Lecturer: A metal contact on n-type silicon, uniformly doped to N = 10¹⁷ cm⁻³, is held at T = 300 K and a forward bias V = 0.2 V, metal positive. We change one thing at a time: bias, doping, temperature, barrier height, permittivity. Which way does the ideality factor n move, and how far?

Student: It shouldn't move if the interface is perfect. Thermionic emission over a fixed barrier gives n = 1.

Lecturer: Then let us find out whether the barrier is fixed. Let the current be thermionic emission over the barrier top, without tunnelling, recombination or series resistance. Take fully ionised donors, nondegenerate electrons, the depletion approximation and an ideally conducting metal. A perfect interface shall mean that the barrier height φ_B, before the image force is included, is independent of bias, doping and temperature.

One temperature-independent permittivity ε = ε_r ε₀ serves for both space charge and image force, with ε_r = 11.7 (compiled static value for silicon, Ioffe Institute). We assume φ_B = 0.8 V and a conduction-band effective density of states N_c = 3 × 10¹⁹ cm⁻³ at 300 K, scaling as T^(3/2). The numbers that follow belong to this model.

With q the elementary charge, k Boltzmann's constant and V_T = kT/q, the built-in voltage and the band bending are

V_bi = φ_B − V_T ln(N_c/N),  ψ = V_bi − V.

We require ψ ≫ V_T. Poisson's equation gives the depletion width W = √(2εψ/(qN)) and the magnitude of the interface field, E = qNW/ε = 2ψ/W.

Student: So far the top of the barrier sits at the interface, at φ_B, whatever the bias.

Lecturer: Now add the attraction between the electron and its image in the metal. At a distance x inside the depletion layer, the electron's potential energy above the metal Fermi level, divided by q, is

u(x) = φ_B − Ex + Ex²/(2W) − q/(16πεx).

For x ≪ W we drop the quadratic term. Setting du/dx = 0 puts the top at x_m = √(q/(16πεE)), where it lies below φ_B by

Δφ = 2Ex_m = [q³Nψ/(8π²ε³)]^(1/4).

Student: A lower barrier just multiplies the current. Why should it change the slope?

Lecturer: Because the multiplier depends on V through ψ. With a bias-independent Richardson constant A*, the current density is

J = A*T² exp[−(φ_B − Δφ)/V_T] [exp(V/V_T) − 1].

Define the local ideality factor with the back-flow factor divided out, so that a fixed barrier gives n = 1 at any forward bias:

1/n = V_T (d/dV) ln{J/[1 − exp(−V/V_T)]} = 1 + dΔφ/dV.

Since Δφ varies as (V_bi − V)^(1/4), its derivative is −Δφ/(4ψ). Therefore

n = 1/(1 − s),  s = Δφ/[4(V_bi − V)] = x_m/W,

where the last form uses Δφ = 2Ex_m and ψ = EW/2.

Student: Why would a ratio of two lengths set the slope of a current?

Lecturer: Raise the bias by δV. The field falls by δV/W, which lifts the barrier top by x_m δV/W. The electrons in the bulk are lifted by the whole δV, so the barrier they face shrinks by (1 − s)δV. Our contact has ψ = 0.453 V, W = 76.5 nm, x_m = 1.61 nm and Δφ = 38.2 mV. Hence s = 0.0211 and n = 1.0215, above one with a perfect interface.

Student: That is a small effect, and you dropped a term to get it. Couldn't that term cancel it?

Lecturer: Its coefficient, E/(2W) = qN/(2ε), is independent of bias, so s is still the position of the top divided by W. Keeping the term moves the top to yx_m, where y²(1 − yx_m/W) = 1. The root near one raises s by 1.1 percent. We continue with the top at x_m, for which

s ∝ N^(1/4) ψ^(−3/4) ε^(−3/4).

For small changes this gives

δs/s = δN/(4N) − 3δψ/(4ψ) − 3δε/(4ε),  δn = n² δs.

So n moves in the same direction as s. First change: raise the bias to 0.3 V.

Student: The field weakens and the lowering shrinks, so n must move toward one.

Lecturer: The lowering shrinks, but n measures its slope, and a fourth root gets steeper as its argument falls. In terms of lengths, the top moves away from the metal while the depletion layer narrows, and both raise x_m/W. The linear rule predicts that s rises by 16.6 percent. The full formula gives a rise of 20.6 percent, so n climbs to 1.0261 even though Δφ falls to 35.8 mV. Now restore the bias and reduce the doping to 10¹⁶ cm⁻³.

Student: That weakens the field too. The top moves outward, so n rises again.

Lecturer: At fixed ψ, x_m grows as N^(−1/4), but W grows faster, as N^(−1/2). Their ratio falls, by a factor of 0.562.

Student: But you can't hold ψ fixed. Lighter doping moves the Fermi level away from the conduction band, and that reduces V_bi.

Lecturer: Correct, and it works against the first effect. Since dψ/d ln N = V_T, the total response is

d ln s/d ln N = 1/4 − 3V_T/(4ψ).

This is positive for ψ > 3V_T, and here it equals 0.207. Lighter doping therefore lowers n, and a power law with this exponent predicts that s is multiplied by 0.621. The full calculation has ψ = 0.393 V and Δφ = 20.7 mV, so s is multiplied by 0.625 and n = 1.0134. Next, take the original contact and warm it to 350 K.

Student: Nothing happens. V_T cancelled when you took the logarithmic slope.

Lecturer: It cancelled as a prefactor, but temperature remains inside V_bi. With N_c ∝ T^(3/2),

dψ/dT = −(k/q)[ln(N_c/N) + 3/2].

The band bending thus falls by 0.621 mV per kelvin, and warming acts on n like extra forward bias. The linear rule predicts that s rises by 5.1 percent. The full calculation gives ψ = 0.421 V, a rise of 5.6 percent and n = 1.0228. Now return to 300 K and choose a metal with an assumed barrier of 0.9 V.

Student: A higher barrier means a stronger field and more lowering. But by your first argument I should look at the slope, and that gets flatter. Does n fall?

Lecturer: It does. Barrier height and bias enter s through the difference φ_B − V, so raising one is equivalent to reducing the other. The linear rule predicts that s falls by 16.6 percent. The full formula gives a fall of 13.9 percent and n = 1.0185, while Δφ grows to 40.1 mV.

Student: Then does more lowering go with a smaller n in general?

Lecturer: It does when the change acts through ψ alone. For a counterexample, restore the barrier and give the model semiconductor an assumed ε_r = 13. Now ψ is unchanged, so Δφ and s fall together as ε^(−3/4): the top moves inward as ε^(−1/4) and the layer widens as ε^(1/2). The linear rule predicts a fall of 8.3 percent. The full formula gives 7.6 percent, with Δφ = 35.3 mV and n = 1.0199.

Student: If these changes pull in opposite directions, two different contacts could show the same n.

Lecturer: Yes. At fixed permittivity, n depends on the single combination N/ψ³. The contact doped to 10¹⁶ cm⁻³ recovers our original n = 1.0215 when its band bending is reduced to 0.210 V, which takes a forward bias of 0.383 V. In all these cases ψ is at least 8.1 V_T and x_m/W is at most 0.025, in keeping with the premises ψ ≫ V_T and x_m ≪ W. To predict n from the image force you therefore need the band bending at which the slope is taken, as well as the doping and the permittivity.

The plot below shows n against forward bias for the original contact (N = 10¹⁷ cm⁻³, T = 300 K, φ_B = 0.8 V, ε_r = 11.7) and for one change at a time: N = 10¹⁶ cm⁻³, T = 350 K, φ_B = 0.9 V or ε_r = 13. Every curve climbs as the bias reduces ψ; warming raises the whole curve, while lighter doping, a higher barrier and a larger permittivity lower it. The horizontal line marks our original n = 1.0215, which each contact reaches at its own bias, the lightly doped one at 0.383 V.

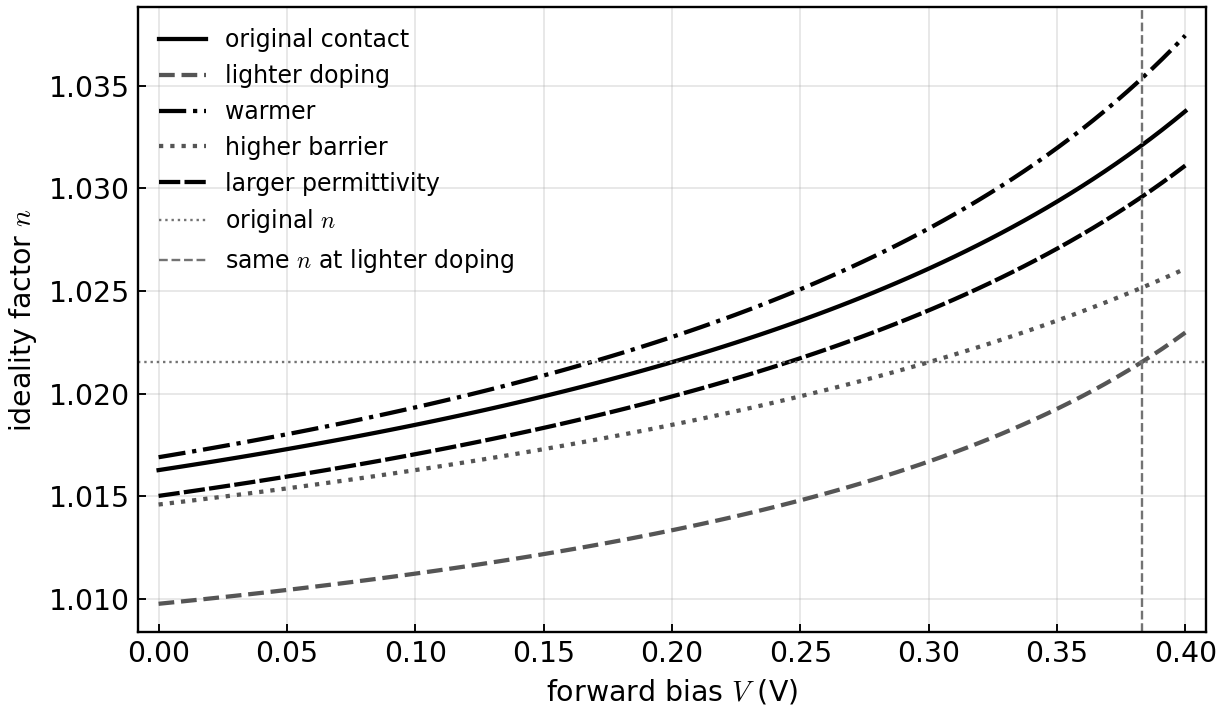

